Dear Clara,

In the Drude model, the dispersion energy of two molecules is the shift of a zero-point energy. For two unequal isotropic oscillators with frequencies ω₁, ω₂ and polarizability volumes α₁, α₂ at distance R, this letter derives

E(R) = ħS(ξ) + (ħ/2) [S(2ξ) − 3(ω₁ + ω₂)],   (1)

S(y) = √( ω₁² + ω₂² + 2ω₁ω₂ √(1 − y²) ),   ξ = √(α₁α₂)/R³,

for ξ < 1/2. The familiar R⁻⁶ law is its leading term.

PREMISES AND CONVENTIONS

(a) Molecule i (i = 1, 2) consists of a fixed point charge −qᵢ and a mobile point charge qᵢ of mass mᵢ. An isotropic harmonic force binds the mobile charge to the fixed one with angular frequency ωᵢ. Its displacement is rᵢ = (xᵢ, yᵢ, zᵢ). Both q₁ and q₂ are positive.

(b) The fixed charges lie in vacuum on the z axis at distance R, with the second molecule above the first.

(c) Charges of different molecules interact through the instantaneous Coulomb law, so retardation is left out. The interaction is expanded in the displacements divided by R, and its lowest non-vanishing order is kept. The mobile charges are distinguishable, so there is no exchange.

(d) The motion obeys non-relativistic quantum mechanics, and the pair is in its ground state. The energy E(R) is counted from infinite separation.

Formulas are in SI units. The polarizability volume αᵢ is defined by the dipole 4πε₀αᵢF that a static field F induces. Square roots of positive numbers are taken positive.

"Exact" will mean exact for the Hamiltonian that these premises define.

THE POLARIZABILITY OF ONE OSCILLATOR

In a static field F the forces on the mobile charge balance when mᵢωᵢ²rᵢ = qᵢF. The dipole is qᵢrᵢ = qᵢ²F/(mᵢωᵢ²). Comparison with the definition of αᵢ gives

4πε₀αᵢ = qᵢ²/(mᵢωᵢ²), or qᵢ/√mᵢ = ωᵢ √(4πε₀αᵢ).   (2)

The second form will remove charges and masses from the problem.

THE COUPLING

Let n be the unit vector along z and let G(d) = 1/|Rn + d|. The four Coulomb terms between the molecules are

V = (q₁q₂/4πε₀) [G(r₂ − r₁) − G(−r₁) − G(r₂) + G(0)].

The first term joins the two mobile charges, the next two join a mobile charge to a fixed one, and the last joins the fixed charges.

Since |Rn + d|² = (R + d_z)² + d_x² + d_y², the binomial series (1 + t)^(−1/2) = 1 − t/2 + 3t²/8 − … gives, to second order in d,

G(d) = 1/R − d_z/R² + [d_z² − ½(d_x² + d_y²)]/R³.

In V the constants cancel, as 1 − 1 − 1 + 1 = 0. The linear terms cancel because (z₂ − z₁) + z₁ − z₂ = 0. Each square leaves a product, for example (z₂ − z₁)² − z₁² − z₂² = −2z₁z₂. Hence

V = (q₁q₂/4πε₀R³) (x₁x₂ + y₁y₂ − 2z₁z₂).   (3)

This is the interaction of two point dipoles. It does not mix the axes. With g = 1 for x, g = 1 for y and g = −2 for z, the three axes give three separate problems of the same form.

THE NORMAL MODES

For one axis, write u₁ and u₂ for the displacements multiplied by √m₁ and √m₂, and P₁ and P₂ for the momenta divided by the same factors. The commutators remain [uᵢ, Pⱼ] = iħδᵢⱼ. The coefficient of u₁u₂ in V is g q₁q₂/(4πε₀R³√(m₁m₂)). By equation (2) it equals g ω₁ω₂√(α₁α₂)/R³ = gξω₁ω₂. The Hamiltonian of the axis is therefore

H_g = ½(P₁² + P₂²) + ½(ω₁²u₁² + ω₂²u₂²) + gξω₁ω₂ u₁u₂.   (4)

Its potential energy is half the quadratic form of the symmetric matrix

K_g = [ ω₁²  gξω₁ω₂ ; gξω₁ω₂  ω₂² ],

where the semicolon separates the rows. A rotation of (u₁, u₂) diagonalises K_g. The same rotation applied to (P₁, P₂) preserves both the commutators and P₁² + P₂². What remains are two independent oscillators, whose squared frequencies are the eigenvalues of K_g:

Ω±² = ½(ω₁² + ω₂²) ± ½ √( (ω₁² − ω₂²)² + 4g²ξ²ω₁²ω₂² ).   (5)

If both eigenvalues are positive, the ground-state energy of the axis is (ħ/2)(Ω₊ + Ω₋).

THE SUM OF THE TWO FREQUENCIES

The energy needs the sum Ω₊ + Ω₋, which follows from the trace and the determinant of K_g:

Ω₊² + Ω₋² = ω₁² + ω₂²,
Ω₊²Ω₋² = ω₁²ω₂²(1 − g²ξ²).

Thus (Ω₊ + Ω₋)² = Ω₊² + Ω₋² + 2√(Ω₊²Ω₋²) = ω₁² + ω₂² + 2ω₁ω₂√(1 − g²ξ²). The positive root is S(|g|ξ), with S as defined below equation (1).

The axes x and y each contribute (ħ/2)S(ξ), and z contributes (ħ/2)S(2ξ). At infinite separation ξ = 0 and S(0) = ω₁ + ω₂, so the reference energy is (3ħ/2)(ω₁ + ω₂). Subtracting it gives equation (1).

WHERE A GROUND STATE EXISTS

The trace of K_g is positive, so both eigenvalues are positive precisely when the determinant is positive, that is, when |g|ξ < 1. The z axis sets the strictest condition, ξ < 1/2, or

R > R_c,   R_c⁶ = 4α₁α₂.   (6)

For R < R_c one eigenvalue is negative. The potential energy then falls without limit along one direction, and there is no ground state. At R = R_c that direction has no restoring force, and its free motion has no normalisable ground state.

The frequencies do not enter R_c. A static argument shows why. At R_c the force-free direction of the z problem obeys u₁ : u₂ = ω₂ : ω₁. By equation (2) the dipole of molecule i is √(4πε₀αᵢ) ωᵢuᵢ, so the two dipoles p₁ and p₂ stand in the ratio √α₁ : √α₂ and point the same way. On the axis, p₂ produces the field 2p₂/(4πε₀R³) at molecule 1, which induces p₁ = 2α₁p₂/R³. Likewise p₂ = 2α₂p₁/R³. Non-zero dipoles can sustain each other without an external field if 4α₁α₂/R⁶ = 1. This is the condition R = R_c, and it contains static polarizabilities alone.

ATTRACTION AND THE SERIES IN 1/R

As y grows from 0 to 1, √(1 − y²) falls, and so does S(y). Since ξ decreases with R, E rises towards zero as R grows. The energy is negative and the force attractive for every finite R > R_c.

For the series, set

s = ω₁ + ω₂,   μ = ω₁ω₂/s,   η = ω₁ω₂/s²,   δ = 1 − √(1 − y²).

Because ω₁² + ω₂² = s² − 2ω₁ω₂, the function S becomes

S(y) = s √(1 − 2ηδ).

With √(1 − t) = 1 − t/2 − t²/8 − … and sη = μ,

S = s − μδ − ½μηδ² − ….

The same root series gives δ = y²/2 + y⁴/8 + …, hence δ² = y⁴/4 + …. Collecting powers,

S(y) = s − ½μy² − ⅛μ(1 + η)y⁴ − ….   (7)

With the factor ħ/2 taken out of equation (1), the y² terms carry the weight 2 + 2² and the y⁴ terms the weight 2 + 2⁴. Multiplication by ħ/2 yields

E = −(3/2)ħμξ² − (9/8)ħμ(1 + η)ξ⁴ − ….   (8)

The first term is London's formula for two oscillators,

E₆ = −(3/2) ħ [ω₁ω₂/(ω₁ + ω₂)] α₁α₂/R⁶.   (9)

The second term, E₁₂, varies as R⁻¹².

The series converges for ξ < 1/2. To see this, let y be complex with |y| < 1. Then 1 − y² has a positive real part, and so has its principal root. The quantity under the outer root of S therefore also has a positive real part, and S is analytic in the disc |y| < 1. Equation (1) uses S at y = ξ and y = 2ξ, both inside the disc when ξ < 1/2.

London's term underestimates the binding of the model. For 0 < t < 1, the square of 1 − t/2 exceeds 1 − t by t²/4, so √(1 − t) < 1 − t/2. With t = y² this gives δ > y²/2. With t = 2ηδ it gives S < s − μδ. The second use is allowed because (ω₁ − ω₂)² ≥ 0 implies η ≤ 1/4. Together, S < s − ½μy² for 0 < y < 1, and hence E < E₆ at every finite R > R_c.

The ratio of the first two terms is

E₁₂/E₆ = (3/4)(1 + η)ξ².

At fixed ξ it is largest for equal frequencies, where η = 1/4 and the prefactor is (3/4)(5/4). The prefactor tends to 3/4 when one frequency is made much larger than the other.

A CHECK BY PERTURBATION THEORY

Treat the coupling in equation (4) as a perturbation. Its first-order energy vanishes, because the mean of uᵢ is zero in the ground state of a free oscillator. From the ground state, uᵢ reaches the first excited state alone, with matrix element √(ħ/2ωᵢ). The coupling therefore leads to one state, in which both oscillators are excited, at the energy ħ(ω₁ + ω₂) above the ground state. The second-order energy of the axis is

−(gξω₁ω₂)² (ħ/2ω₁)(ħ/2ω₂) / [ħ(ω₁ + ω₂)] = −g²ξ²ħμ/4.

The sum of g² over the axes is 1 + 1 + 4 = 6, and the total is −(3/2)ħμξ². This agrees with equation (9).

THE SAME ENERGY FROM POLARIZABILITIES

Equation (1) can also be written in terms of the response of each molecule to a field. Let the field grow as exp(νt) with ν > 0. The displacement that grows with it obeys mᵢ(ν² + ωᵢ²)rᵢ = qᵢF, so the polarizability volume at the imaginary frequency iν is

αᵢ(iν) = αᵢωᵢ²/(ωᵢ² + ν²).

For positive a and b,

∫₀^∞ ln[(ν² + a²)/(ν² + b²)] dν = π(a − b),

because both sides vanish at a = b, and the derivative of the left side with respect to a is twice ∫₀^∞ a/(ν² + a²) dν, which equals π. Apply this to the pairs (Ω₊, ω₁) and (Ω₋, ω₂) and add. The numerator inside the logarithm becomes

(ν² + Ω₊²)(ν² + Ω₋²) = (ν² + ω₁²)(ν² + ω₂²) − g²ξ²ω₁²ω₂²,

which is the determinant of K_g with ν² added on the diagonal. Dividing by (ν² + ω₁²)(ν² + ω₂²) and summing over the axes gives

E = (ħ/π) ∫₀^∞ ln[1 − α₁(iν)α₂(iν)/R⁶] dν + (ħ/2π) ∫₀^∞ ln[1 − 4α₁(iν)α₂(iν)/R⁶] dν.

For this model, equation (1) and this sum of integrals are identical.

EQUAL OSCILLATORS

Put ω₁ = ω₂ = ω and α₁ = α₂ = α, so that ξ = α/R³. Equation (5) reduces to Ω±² = ω²(1 ± |g|ξ). The modes are ω√(1 + ξ) and ω√(1 − ξ), each occurring twice, together with ω√(1 + 2ξ) and ω√(1 − 2ξ). Here μ = ω/2 and η = 1/4, and equation (8) becomes

E = −(3/4)ħωξ² − (5/4)(3/4)²ħωξ⁴ − ….

Equation (6) becomes R_c³ = 2α.

A NUMERICAL ILLUSTRATION WITH UNEQUAL OSCILLATORS

Take a model pair for a process gas of silane and hydrogen. The first oscillator stands for SiH₄ and the second for H₂. Four parameters are assumed: α₁ = 5 Å³, α₂ = 0.8 Å³, ħω₁ = 11 eV and ħω₂ = 15 eV. The distance is set to R = 0.35 nm. The results belong to this model and are not measured properties of the two gases.

The coupling parameter is ξ = 0.04665. Equation (6) gives R_c = 0.159 nm, so the chosen distance lies in the stable range. Equation (5) gives the mode energies:

x and y, each: ħΩ₋ = 10.974 eV, ħΩ₊ = 15.019 eV
z: ħΩ₋ = 10.898 eV, ħΩ₊ = 15.074 eV

On every axis the lower mode falls below ħω₁ and the upper mode rises above ħω₂. The falls outweigh the rises, and half their net sum over the three axes is the dispersion energy. From equation (1),

E = −20.756 meV.

The two leading terms of equation (8) are

E₆ = −20.714 meV,
E₁₂ = −0.0421 meV.

London's term thus leaves out 0.20 percent of the model's energy. After E₁₂ is added, −1.8 × 10⁻⁴ meV remains for all higher terms together.

How well do the leading terms serve when the two molecules come closer to R_c? The figure shows the exact energy and the sum E₆ + E₁₂, each divided by E₆, for distances from just outside R_c = 0.159 nm upwards, with α₁, α₂, ħω₁ and ħω₂ held at the values above. Both curves approach 1 at large R, but towards R_c the exact one climbs ever more steeply and leaves the two-term sum behind.

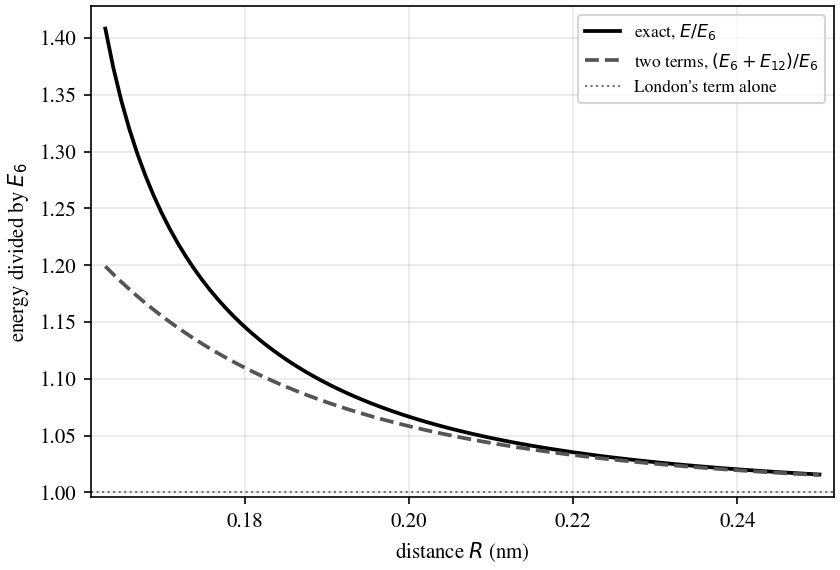

